# The time-constant spectrum of a die on a sintered joint: limits and scaling

## From decaying modes to a convolution

**Student:** I have a power step going into a SiC die on a sintered silver joint. How do I get from its heating curve to a spectrum?

**Lecturer:** Start with the premises. Conduction is linear, the properties are independent of temperature, and the body starts at the temperature of its heat sink. A power $P$, spread uniformly over the top face, is switched on at $t=0$. The step response $Z(t)$ is the mean temperature rise of that face divided by $P$. Expanding in the decaying modes of the heat equation gives

$$Z(t)=\sum_n R_n\left(1-e^{-t/\tau_n}\right),$$

with time constants $\tau_n$ and weights $R_n$ in K/W. Choose a reference time $t_0$, put $z=\ln(t/t_0)$ and $\zeta=\ln(\tau/t_0)$, and define the spectrum as a set of lines, $R(\zeta)=\sum_n R_n\,\delta(\zeta-\zeta_n)$. Then

$$Z=\int_{-\infty}^{\infty}R(\zeta)\left[1-\exp\left(-e^{z-\zeta}\right)\right]d\zeta .$$

Differentiating under the integral gives the logarithmic slope,

$$S\equiv\frac{dZ}{dz}=\int_{-\infty}^{\infty}R(\zeta)\,w(z-\zeta)\,d\zeta,\qquad w(x)=\exp\left(x-e^{x}\right).\tag{1}$$

The same step holds for a continuous spectrum for which the integrals converge.

**Student:** Your $t_0$ is arbitrary. And why should the smearing by $w$ preserve any resistance?

**Lecturer:** Changing $t_0$ shifts $z$ and $\zeta$ equally, so their difference is unaffected. With $u=e^x$ we have $w\,dx=e^{-u}du$, so $w$ has unit area. The area under $S$ is therefore $\sum_nR_n$, the steady resistance.

A single line contributes $R_n(t/\tau_n)e^{-t/\tau_n}$, which starts as $R_n(t/\tau_n)(1-t/\tau_n+\dots)$. Since $w'=(1-e^x)w$, it peaks at $t=\tau_n$ with height $R_n/e$. The half-height points are $x=$ −1.46 and $x=$ 0.985, so the peak has a width of 2.45 in $z$, a factor of 11.5 in time.

## The dimensionless groups

**Student:** So far there is no module in this. What fixes the lines?

**Lecturer:** Take a one-dimensional model. The die has area $A$, thickness $L$, conductivity $k$ and heat capacity per volume $c$. The joint has resistance $r/A$ and, for now, no heat capacity. It rests on an isothermal base.

The six quantities $AZ$, $k$, $c$, $L$, $r$ and $t$ involve three independent dimensions: length, time and energy per temperature. That leaves three groups:

$$\frac{Z}{R_d}=f(\theta,\beta),\qquad \theta=\frac{t}{\tau_d},\qquad \beta=\frac{kr}{L},$$

where $R_d=L/(kA)$ and $\tau_d=cL^2/k$. At fixed $\beta$, a change of $\tau_d$ slides the curve $S$ along $z$, and a change of $R_d$ rescales its height. The shape is set by $\beta$, the ratio of joint resistance to die resistance.

**Student:** With what numbers?

**Lecturer:** With assumed ones, so every result belongs to the model. For the die standing in for SiC, assume $L=$ 0.3 mm, $A=$ 25 mm², $k=$ 350 W/(m K) and $c=$ 2.2 J/(cm³ K). For the layer standing in for sintered silver, assume a thickness $d=$ 0.03 mm and a conductivity $k_j=$ 150 W/(m K), with $r=d/k_j$. Then $R_d=$ 0.0343 K/W, $\tau_d=$ 0.566 ms and $\beta=$ 0.233. The steady resistance is 0.0423 K/W.

Let $\xi$ be the depth divided by $L$. The temperature rise obeys $\partial_\theta T=\partial_\xi^2T$, with $-\partial_\xi T=PR_d$ at $\xi=0$ and $T+\beta\,\partial_\xi T=0$ at $\xi=1$. The steady profile is $PR_d(1+\beta-\xi)$. The modes are $\cos\lambda_n\xi$ with $\cot\lambda_n=\beta\lambda_n$, that is,

$$\lambda_n+\arctan(\beta\lambda_n)=\left(n-\tfrac12\right)\pi,\qquad n=1,2,\dots\tag{2}$$

By this condition, the overlap of $1+\beta-\xi$ with a mode is $1/\lambda_n^2$, and the integral of the squared mode is $\tfrac12[1+\beta/(1+\beta^2\lambda_n^2)]$. Their ratio gives the weight:

$$\tau_n=\frac{\tau_d}{\lambda_n^2},\qquad R_n=\frac{2R_d}{\lambda_n^2\left[1+\beta/(1+\beta^2\lambda_n^2)\right]}.\tag{3}$$

## Small and large joint resistance

**Student:** I expected one line for the die and one for the joint. Where is the joint's line?

**Lecturer:** This joint adds none; it moves and reweights the die's lines. For $\beta\lambda_n\ll1$, expand the arctangent in (2):

$$(1+\beta)\lambda_n=\left(n-\tfrac12\right)\pi+\tfrac13\beta^3\lambda_n^3+\dots$$

For the slowest line, one iteration gives

$$\tau_1=\frac{4\tau_d}{\pi^2}(1+\beta)^2\left[1-\frac{\pi^2}{6}\beta^3+O(\beta^4)\right].\tag{4}$$

Through second order in $\beta$, the slow lines are those of a die thickened by $kr$, here 0.0700 mm. By (3), the first line carries the fraction $8/\pi^2$ of the steady resistance, and the gap $\zeta_1-\zeta_2$ is $2\ln3$, both with corrections of order $\beta^3$.

**Student:** That can't survive a badly conducting joint. The die should then charge like a single capacitor.

**Lecturer:** For $\beta\gg1$ the first root is small, and the mode condition becomes $\beta\lambda_1^2=\lambda_1\cot\lambda_1=1-\lambda_1^2/3-\lambda_1^4/45-\dots$ Dividing by $\lambda_1^2$ and iterating gives

$$\tau_1=\tau_d\left[\beta+\frac13+\frac1{45\beta}+\dots\right],\qquad R_1=R_d\left[\beta+\frac23+O(1/\beta)\right].\tag{5}$$

The leading term, $\beta\tau_d=cLr$, is your capacitor: the die's heat capacity times the joint's resistance. Since all weights sum to $R_d(1+\beta)$, the other lines share $R_d/3$ in this limit. The second root tends to $\pi+1/(\pi\beta)$, so the first line moves away from the rest logarithmically:

$$\zeta_1-\zeta_2=\ln(\pi^2\beta)+\left(\frac13+\frac2{\pi^2}\right)\frac1\beta+\dots$$

**Student:** And the crossover is at $\beta=1$?

**Lecturer:** For the resistances, yes. For the slowest time constant, the leading terms $4\tau_d/\pi^2$ and $\beta\tau_d$ meet at $\beta=4/\pi^2$, which is the thickness $L_*=\pi^2kr/4$. Well above $L_*$ we have $\tau_1\propto L^2$, and well below it $\tau_1\propto L$. Our joint gives $L_*=$ 0.173 mm, so the model die lies on the thick side.

The table compares the roots of (2) with the two limiting forms, for our joint and for two assumed, poorer joints.

| $r$ (mm² K/W) | $\beta$ | $\tau_1$ (ms) | $4\tau_d(1+\beta)^2/\pi^2$ (ms) | $\tau_d(\beta+1/3)$ (ms) | $R_1/\sum R_n$ | $\zeta_1-\zeta_2$ |
|---|---|---|---|---|---|---|
| 0.200 | 0.233 | 0.345 | 0.349 | 0.321 | 0.815 | 2.26 |
| 1 | 1.17 | 0.857 | 1.08 | 0.849 | 0.866 | 2.86 |
| 10 | 11.7 | 6.79 | 36.8 | 6.79 | 0.974 | 4.79 |

The numbers from here on refer to the first joint.

## Early and late times

**Student:** Every line starts linearly in $t$. So the sum must start linearly too.

**Lecturer:** Its coefficient would be $\sum_nR_n/\tau_n$, and that diverges, because the terms tend to $2R_d/\tau_d$. At large $n$ the roots are spaced by $\pi$, so the lines are spaced by $2\pi/\lambda_n$ in $\zeta$ and have weights $2R_d/\lambda_n^2$. Weight divided by spacing gives the smoothed spectrum $(R_d/\pi)\sqrt{\tau/\tau_d}$.

Now put a power law $R\propto e^{p\zeta}$ with $p<1$ into (1). It comes out as the same power of $t$, multiplied by

$$\int_{-\infty}^{\infty} e^{-px}w(x)\,dx=\int_0^\infty u^{-p}e^{-u}\,du=\Gamma(1-p).$$

With $p=1/2$ the factor is $\sqrt\pi$, and

$$S\simeq R_d\sqrt{\frac\theta\pi}=\frac1A\sqrt{\frac{t}{\pi kc}}.\tag{6}$$

Both $L$ and $r$ have dropped out.

**Student:** You replaced lines by a continuum. How large is the error, and where did the joint go?

**Lecturer:** Use the Laplace transform, with variable $s$ and $q=\sqrt{s\tau_d}$. Fitting $e^{\pm q\xi}$ to the two boundary conditions gives the transform of $dZ/dt$:

$$\frac{R_d}{q}\,\frac{1+g\,e^{-2q}}{1-g\,e^{-2q}},\qquad g=\frac{\beta q-1}{\beta q+1}.$$

Expand in powers of $e^{-2q}$, each of which stands for one round trip to the joint. The first term, $R_d/q$, returns (6). The next is $2R_d\,g\,e^{-2q}/q$. Writing $g=1-2/(\beta q+1)$ and inverting gives

$$S=R_d\sqrt{\frac\theta\pi}\left[1+2e^{-1/\theta}\left(1-\frac{2\sqrt{\pi\theta}}{\beta}\,e^{v^2}\operatorname{erfc}v\right)+\dots\right],$$

where $v=1/\sqrt\theta+\sqrt\theta/\beta$ and the next round trip carries $e^{-4/\theta}$. For $\theta\ll1$, $v$ is large and $e^{v^2}\operatorname{erfc}v\simeq1/(\sqrt\pi\,v)$. The relative correction to (6) becomes

$$2\,\frac{\beta-\theta}{\beta+\theta}\,e^{-1/\theta}.\tag{7}$$

For $\theta\ll\beta$ the fraction tends to $+1$, and the joint acts as an insulating wall. For $\beta\ll\theta\ll1$ it tends to $-1$, and the joint acts as a perfect sink. For small $\beta$ the sign therefore changes near $t=cLr$.

In both cases the joint enters through the factor $e^{-1/\theta}$. At $\theta=$ 0.1, or $t=$ 0.0566 ms, the slope is 0.00612 K/W, and it differs from (6) by a fraction 3.8 × 10⁻⁵.

**Student:** And at late times I keep one line. Isn't there a wide stretch where neither form works?

**Lecturer:** Keeping the second line in (1) gives the leading late correction:

$$S=R_1\frac{t}{\tau_1}e^{-t/\tau_1}\left[1+\frac{R_2\tau_1}{R_1\tau_2}\,e^{-t(1/\tau_2-1/\tau_1)}+\dots\right].\tag{8}$$

All weights are positive, so the first line alone lies below the full sum. Define the crossover as the time at which (6) lies above the sum by the same amount. For our model that is $\theta=$ 0.321, or $t=$ 0.182 ms, and there each leading form is off by 1.2 %.

Compare the slope $S$, summed over the first six lines, with the early form (6) and with the first line alone, all plotted against $\theta$ at $\beta=$ 0.233. The sum follows the square root almost up to the crossover at $\theta=$ 0.321, and from there the first line carries it through the peak near $t=\tau_1$ and down the decay. Between them, the two forms cover the whole curve.

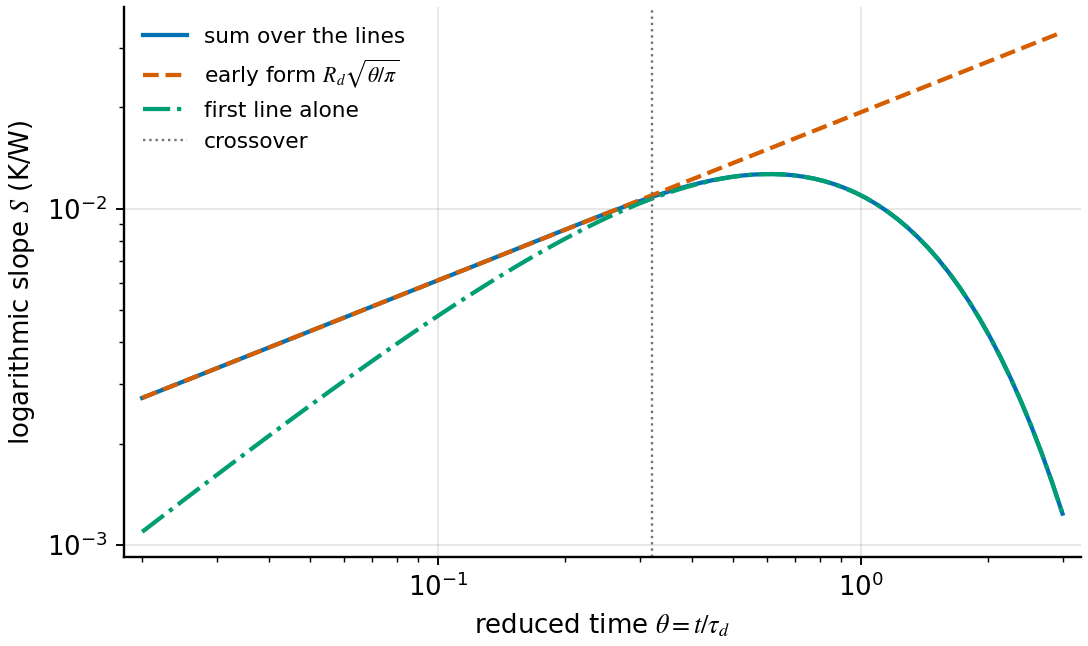

## The heat capacity of the joint

**Student:** Your silver stores no heat. What does that omission cost?

**Lecturer:** We can compute its effect on the mean time constant, $\bar\tau=\sum_nR_n\tau_n/\sum_nR_n$. The numerator is the time integral of $Z(\infty)-Z(t)$. Integrate the heat equation over all time: the integrated temperature deficit obeys the steady equation, with the finally stored heat as its source.

Let $\rho$ be the resistance from a given depth to the base. An element of heat capacity $dC$ at that depth finally stores $P\rho\,dC$, and a source there raises the top by $\rho$ per unit strength. Hence $\sum_nR_n\tau_n=\int\rho^2\,dC$. For a uniform joint with heat capacity per volume $c_j$, $\rho$ is linear in each layer, and

$$\bar\tau=\frac{\tau_d}{1+\beta}\left[\beta^2+\beta+\frac13+\frac{\kappa\beta^2}{3}\right],\qquad\kappa=\frac{c_jd}{cL}.\tag{9}$$

The new group $\kappa$ multiplies $\bar\tau$ by $1+\kappa/\kappa_*$, where $\kappa_*=3+3/\beta+1/\beta^2$. Below $\kappa_*$ storage in the die dominates, and above it storage in the joint does. An assumed $c_j=$ 2 J/(cm³ K) gives $\kappa=$ 0.0909, against $\kappa_*=$ 34.2. The joint's capacity thus raises $\bar\tau$ from 0.285 ms by 0.27 %.

## Coarse and fine structure in the spectrum

**Student:** The first two lines are closer together than the width of $w$. Can I recover them from $S$ at all?

**Lecturer:** Take the Fourier transform of (1) with respect to $z$, with dimensionless frequency $\omega$. By the convolution theorem, the transform of the spectrum is multiplied by

$$W(\omega)=\int_{-\infty}^{\infty} w(x)\,e^{-i\omega x}dx=\Gamma(1-i\omega),\qquad|W|^2=\frac{\pi\omega}{\sinh\pi\omega},$$

where the modulus follows from the reflection formula for $\Gamma$. Since $W$ has no zero, noise-free data determine the spectrum uniquely.

For $\pi\omega\ll1$, $\ln W=i\gamma\omega-\pi^2\omega^2/12+\dots$, with $\gamma$ Euler's constant. So the centroid of $S$ lies $\gamma$ below that of the spectrum, and its variance is larger by $\pi^2/6$. For $\pi\omega\gg1$,

$$|W|=\sqrt{2\pi\omega}\;e^{-\pi\omega/2}\left(1+\tfrac12e^{-2\pi\omega}+\dots\right),$$

so fine structure is suppressed exponentially.

**Student:** Then I'll lower the noise until I see every line.

**Lecturer:** Adopt a criterion. For a relative noise level $\varepsilon$, call a frequency readable while $|W|>\varepsilon$, and call two lines separated when their gap exceeds the period $2\pi/\omega_c$ at the cutoff $\omega_c$. For small $\varepsilon$ the large-$\omega$ form gives

$$\omega_c\simeq\frac2\pi\ln\frac1\varepsilon+\frac1\pi\ln(2\pi\omega_c).$$

The cutoff grows logarithmically as the noise falls, while the gaps shrink as $2\pi/\lambda_n$. In our model the first three gaps are 2.26, 1.09 and 0.726. An assumed $\varepsilon=$ 0.01 gives $\omega_c=$ 3.95 and a period of 1.59, which separates the first line from the second but not the second from the third. Lowering $\varepsilon$ to an assumed 0.0001 less than doubles the cutoff, to 7.07. The period becomes 0.889, which separates the second line from the third and leaves the third and fourth unseparated.